# Knee of a Weibull plot with competing grain and grain-boundary paths

Dear colleague,

Two independent breakdown paths with different Weibull slopes give a Weibull plot that bends upwards once. The time of the bend follows from the four Weibull parameters, and the path with the smaller slope controls the early failures. Below I derive this from a percolation model, work out what it implies for capacitor area and for projection to small failure fractions, and end with numbers for a model of your large-area HfO$_2$ capacitors.

## 1. Premises and conventions

Index 1 denotes paths through the grains, index 2 paths along the grain boundaries. The premises are these.

1. Voltage and temperature are constant during the test and the same for all capacitors. All capacitors obey the same statistical law.
2. The dielectric is divided into columns that run from one electrode to the other. There are $N_1$ grain columns and $N_2$ boundary columns, and no cell belongs to two columns.
3. A column of type $i$ conducts once $n_i$ given cells in it have all become defective. A defective cell stays defective.
4. Cells become defective independently of each other. For a cell in a column of type $i$ the probability of being defective by time $t$ is $(t/\tau_i)^{a_i}$ for $0\le t\le\tau_i$, with $a_i>0$.
5. The capacitor breaks down when its first column conducts, whichever type that column has.
6. The numbers $N_i$ are taken to the limit $N_i\to\infty$ in the manner stated in Section 2.

$F(t)$ is the probability that a capacitor has broken down by time $t$, and $S=1-F$ is its survival probability. The vertical axis of the Weibull plot is the weibit

$$W=\ln[-\ln(1-F)],$$

and the horizontal axis is $x=\ln(t/t_0)$, where $t_0$ is the chosen unit of time. All logarithms are natural.

## 2. From columns to one Weibull law per path

Take one type of path and drop its index. The $n$ cells of a column are independent, so the column conducts by time $t$ with probability $(t/\tau)^{an}$. Since defects do not heal, the absence of a conducting column at time $t$ means that none has conducted earlier. The $N$ columns are independent, and therefore

$$S(t)=\left[1-\left(\frac{t}{\tau}\right)^{an}\right]^N .$$

Define

$$\beta=an,\qquad \eta=\tau N^{-1/\beta},\qquad u=\left(\frac{t}{\eta}\right)^{\beta}.$$

Then $(t/\tau)^{\beta}=u/N$, and the survival probability is $(1-u/N)^N$. Now let $N\to\infty$ with $\eta$ and $\beta$ fixed. In this limit $\tau=\eta N^{1/\beta}$ grows without bound, so any fixed $t$ eventually lies inside the range allowed by premise 4.

For $y>-1$ the logarithm obeys $y/(1+y)\le\ln(1+y)\le y$. With $y=-u/N$ and $N>u$ this gives

$$-\frac{u}{1-u/N}\;\le\; N\ln\left(1-\frac{u}{N}\right)\;\le\;-u .$$

Both bounds tend to $-u$. Hence each path has the Weibull survival probability

$$S_i(t)=e^{-H_i(t)},\qquad H_i(t)=\left(\frac{t}{\eta_i}\right)^{\beta_i}.$$

I call $H_i$ the cumulative hazard of path $i$. The slope $\beta_i=a_in_i$ is proportional to the number of cells that must fail in a column. If both types share the same exponent $a$ and a boundary column needs fewer new defects than a grain column, then $\beta_2<\beta_1$.

## 3. Two paths in one capacitor

Let $T_1$ and $T_2$ be the times at which the first grain column and the first boundary column would conduct. They depend on disjoint sets of independent cells, so they are independent. The capacitor breaks down at $T=\min(T_1,T_2)$. It survives to $t$ if and only if both times exceed $t$:

$$S(t)=P(T_1>t)\,P(T_2>t)=e^{-H_1(t)-H_2(t)} .$$

Cumulative hazards therefore add. Taking $-\ln S$ and then a second logarithm gives the weibit

$$W=\ln\left[\left(\frac{t}{\eta_1}\right)^{\beta_1}+\left(\frac{t}{\eta_2}\right)^{\beta_2}\right].$$

Each path alone would give the straight line

$$W_i=\ln H_i=\beta_i\ln\frac{t}{\eta_i},$$

with slope $\beta_i$ and with $W_i=0$ at $t=\eta_i$.

If $\beta_1=\beta_2=\beta$, the sum is $t^{\beta}(\eta_1^{-\beta}+\eta_2^{-\beta})$, and the plot is one straight line without a knee. From here on I take $\beta_1>\beta_2$ and write $\Delta=\beta_1-\beta_2>0$.

## 4. Where the two lines cross

The lines cross at the time $t_*$ at which $H_1=H_2$:

$$\frac{t_*^{\beta_1}}{\eta_1^{\beta_1}}=\frac{t_*^{\beta_2}}{\eta_2^{\beta_2}} .$$

Multiplying by $\eta_1^{\beta_1}$ and dividing by $t_*^{\beta_2}$ gives $t_*^{\Delta}=\eta_1^{\beta_1}/\eta_2^{\beta_2}$. Since $\Delta\ne0$, there is one positive solution:

$$\boxed{\,t_*=\left(\frac{\eta_1^{\beta_1}}{\eta_2^{\beta_2}}\right)^{1/(\beta_1-\beta_2)}\,}$$

The bracket has the dimension of time to the power $\Delta$, so $t_*$ is a time. To separate the dimension from the ratio, write $\eta_1^{\beta_1}=\eta_1^{\Delta}\eta_1^{\beta_2}$. This yields the equivalent form

$$t_*=\eta_1\left(\frac{\eta_1}{\eta_2}\right)^{\beta_2/\Delta}.$$

The common value of the two hazards at the crossing is

$$H_*=\left(\frac{t_*}{\eta_1}\right)^{\beta_1}=\left(\frac{\eta_1}{\eta_2}\right)^{\beta_1\beta_2/\Delta}.$$

Because $H_i$ is a pure power of $t$, it can now be written relative to the crossing as $H_i=H_*(t/t_*)^{\beta_i}$. With $z=\ln(t/t_*)$ the weibit becomes

$$W=\ln H_*+\ln\left(e^{\beta_1z}+e^{\beta_2z}\right).$$

## 5. Why the crossing is the knee

A crossing of two auxiliary lines is not yet a feature of the curve you plot. I define the knee as the point where the second derivative of $W$ with respect to $\ln t$ is largest. Stretching either axis multiplies this derivative by a constant, so the position of the knee does not depend on how the plot is scaled.

The first derivative is the local Weibull slope:

$$\frac{dW}{dz}=\frac{\beta_1e^{\beta_1z}+\beta_2e^{\beta_2z}}{e^{\beta_1z}+e^{\beta_2z}}=\beta_2+\Delta\,p,\qquad p=\frac{H_1}{H_1+H_2}=\frac{1}{1+e^{-\Delta z}} .$$

It is the mean of the two slopes, weighted by the shares of the cumulative hazard. Differentiating $p$ gives $dp/dz=\Delta\,p(1-p)$, and hence

$$\frac{d^2W}{dz^2}=\Delta^2p(1-p)=\frac{\Delta^2}{4\cosh^2(\Delta z/2)} .$$

The product $p(1-p)$ has its single maximum at $p=1/2$, which means $z=0$ and $t=t_*$. The knee is at the crossing. Three properties follow.

- **Slope.** At the knee the local slope is $(\beta_1+\beta_2)/2$.
- **Height.** At the knee $W=\ln H_*+\ln2$. The curve passes above the intersection of the two lines by $\ln2$.
- **Direction.** The second derivative is positive at all times, so the local slope rises with time. A distribution whose weibit bends downwards at some time contradicts the premises.

The expression for $p$ also gives the width of the bend. The weight $p$ equals $1/10$ at $e^{\Delta z}=1/9$ and $9/10$ at $e^{\Delta z}=9$. The central $8/10$ of the slope change therefore takes place between two times whose ratio is

$$\rho=9^{2/\Delta}.$$

The closer the two slopes, the longer the time range needed to see both straight parts.

## 6. Which path rules early, and which late

The ratio of the hazards is

$$\frac{H_1}{H_2}=\left(\frac{t}{t_*}\right)^{\Delta}.$$

It tends to zero for $t\to0$ and to infinity for $t\to\infty$. To see what this does to the plot, subtract each line from the curve:

$$W-W_2=\ln\left(1+e^{\Delta z}\right),\qquad W-W_1=\ln\left(1+e^{-\Delta z}\right).$$

The first difference vanishes for $z\to-\infty$, the second for $z\to+\infty$. The early asymptote is thus the line with the smaller slope $\beta_2$, and the late asymptote is the line with the larger slope $\beta_1$. This order follows from $\beta_1>\beta_2$ alone, whatever the values of $\eta_1$ and $\eta_2$.

If you locate the breakdown spots, you need a different ratio, because a spot found at time $t$ reflects the hazard rate at that time. The rate of path $i$ is

$$\lambda_i=\frac{dH_i}{dt}=\frac{\beta_iH_i}{t} .$$

The probability density for a first breakdown at $t$ through path 1 is $\lambda_1S_1S_2$, and through path 2 it is $\lambda_2S_1S_2$. A breakdown that occurs at $t$ thus lies in a grain with probability $\lambda_1/(\lambda_1+\lambda_2)$. At the knee, where $H_1=H_2$, this probability is $\beta_1/(\beta_1+\beta_2)$, which exceeds $1/2$. The two locations are equally likely when $\beta_1H_1=\beta_2H_2$, at the earlier time

$$t_{\rm eq}=t_*\left(\frac{\beta_2}{\beta_1}\right)^{1/\Delta}<t_* .$$

## 7. What capacitor area does

Let a large capacitor consist of $k$ disjoint, independent pieces of equal area that follow the same law. It survives if all pieces survive, so its survival probability is the $k$-th power of that of a piece. Each path's cumulative hazard is then $k$ times that of a piece:

$$H_i^{\rm large}=k\,H_i^{\rm piece},\qquad \eta_i^{\rm piece}=k^{1/\beta_i}\,\eta_i^{\rm large}.$$

Going from the large capacitor to a piece multiplies both $\eta_1^{\beta_1}$ and $\eta_2^{\beta_2}$ by $k$. The factor cancels in their ratio, so **the knee time $t_*$ does not depend on area**. The height of the knee does: $H_*$ is $k$ times smaller in the piece, and the whole curve is lower by $\ln k$.

The fraction of capacitors that have failed by the knee is

$$F(t_*)=1-e^{-2H_*}.$$

Among $M$ tested capacitors, the expected number of failures before the knee is $M\,F(t_*)$. This number grows with area, because $H_*$ does. Large capacitors therefore place more of the sample on the early branch.

The area rule also provides a check of the interpretation. Plots from two areas should coincide after a vertical shift by the logarithm of the area ratio, with both knees at the same time.

## 8. Projection to a small failure fraction

Let $F_p$ be a target failure fraction and $u_p=-\ln(1-F_p)$. The lifetime $t_p$ solves

$$H_*\left[\left(\frac{t_p}{t_*}\right)^{\beta_1}+\left(\frac{t_p}{t_*}\right)^{\beta_2}\right]=u_p .$$

The left side increases steadily from zero to infinity, so the solution exists and is unique. A projection along one straight line would instead give

$$t_p^{(i)}=\eta_iu_p^{1/\beta_i}=t_*\left(\frac{u_p}{H_*}\right)^{1/\beta_i}.$$

At $t_p^{(i)}$ path $i$ alone already supplies the hazard $u_p$, and the other path adds a positive amount. Hence $t_p<t_p^{(1)}$ and $t_p<t_p^{(2)}$: each single-line projection is too long.

A lower bound comes from sharing the hazard. At the time

$$t_{\rm low}=\min_i\,\eta_i\left(\frac{u_p}{2}\right)^{1/\beta_i}$$

each path has a hazard of at most $u_p/2$, so their sum is at most $u_p$, and $t_p\ge t_{\rm low}$.

Suppose now that the late branch is extended below the knee, to $u_p<H_*$. Its error follows from $t_p<t_p^{(2)}$:

$$\frac{t_p^{(1)}}{t_p}>\frac{t_p^{(1)}}{t_p^{(2)}}=\left(\frac{H_*}{u_p}\right)^{1/\beta_2-1/\beta_1}.$$

The exponent is positive. The overestimate therefore has a lower bound that grows as the target fraction is reduced.

## 9. Numbers for a model HfO$_2$ capacitor at 125 °C

Consider a test of 100 capacitors, each with an area of 0.01 cm$^2$, at 125 °C and constant voltage. The temperature enters through the Weibull parameters, which all refer to this one stress condition. I assume the following parameters, so the results belong to the model and not to a measured film:

- a common defect exponent $a=$ 0.6;
- $n_1=$ 5 cells for a grain column and $n_2=$ 2 cells for a boundary column;
- time scales $\eta_1=$ 1000 s and $\eta_2=$ 4000 s for the full capacitor area.

**Slopes.** From $\beta_i=an_i$ we get $\beta_1=$ 3.0 and $\beta_2=$ 1.2, with $\Delta=$ 1.8.

**Knee.** The formula of Section 4 gives $t_*=$ 397 s and $H_*=$ 0.0625. The weibit at the knee is $\ln(2H_*)=$ −2.08, and the failed fraction is 11.8 %. The central part of the bend spans a time ratio $\rho=$ 11.5. Grain and boundary spots are equally likely at $t_{\rm eq}=$ 239 s.

The weibit $W$ of the capacitor with both paths is compared here with the straight lines $W_1$ and $W_2$ of the single paths, for $\beta_1=$ 3.0, $\beta_2=$ 1.2, $\eta_1=$ 1000 s and $\eta_2=$ 4000 s. The curve follows the boundary line at early times and the grain line at late times. At the knee it passes above the intersection of the two lines.

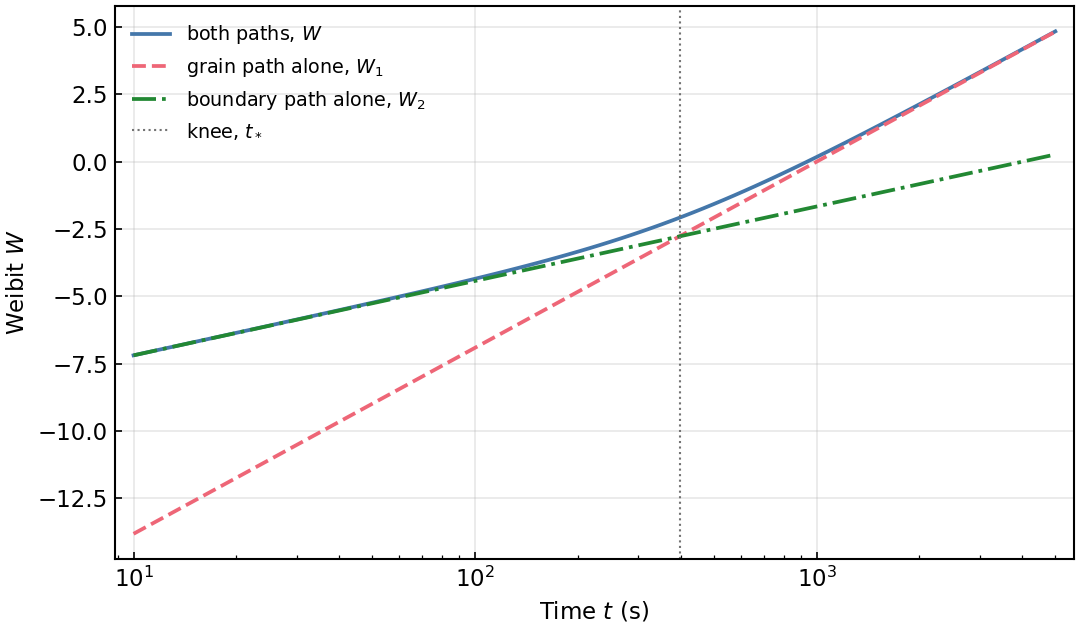

Three points let you draw the curve:

| Time | Time in s | Weibit $W$ | Local slope | Failed fraction in % |
|---|---|---|---|---|
| $t_*/10$ | 39.7 | −5.52 | 1.23 | 0.400 |
| $t_*$ | 397 | −2.08 | 2.10 | 11.8 |
| $3t_*$ | 1190 | 0.653 | 2.78 | 85.4 |

**Area.** The expected number of failures before the knee is 11.8 out of 100. For equally many capacitors with an area 100 times smaller, the knee stays at 397 s, but the expected number before it drops to 0.125. That is less than one failure, so the smaller capacitors would on average not place even one point on the early side of the knee.

**Projection.** Take the target fraction $F_p=$ 0.0001 for the full area at the same stress. The line of the late branch alone gives $t_p^{(1)}=$ 46.4 s. Solving the complete equation of Section 8 gives $t_p=$ 1.86 s, above the lower bound $t_{\rm low}=$ 1.04 s. The early line gives $t_p^{(2)}=$ 1.86 s, which is too long by a relative amount of 5.3 × 10⁻⁵. In this model, extending the late branch through the knee overestimates the lifetime by a factor of 25.0.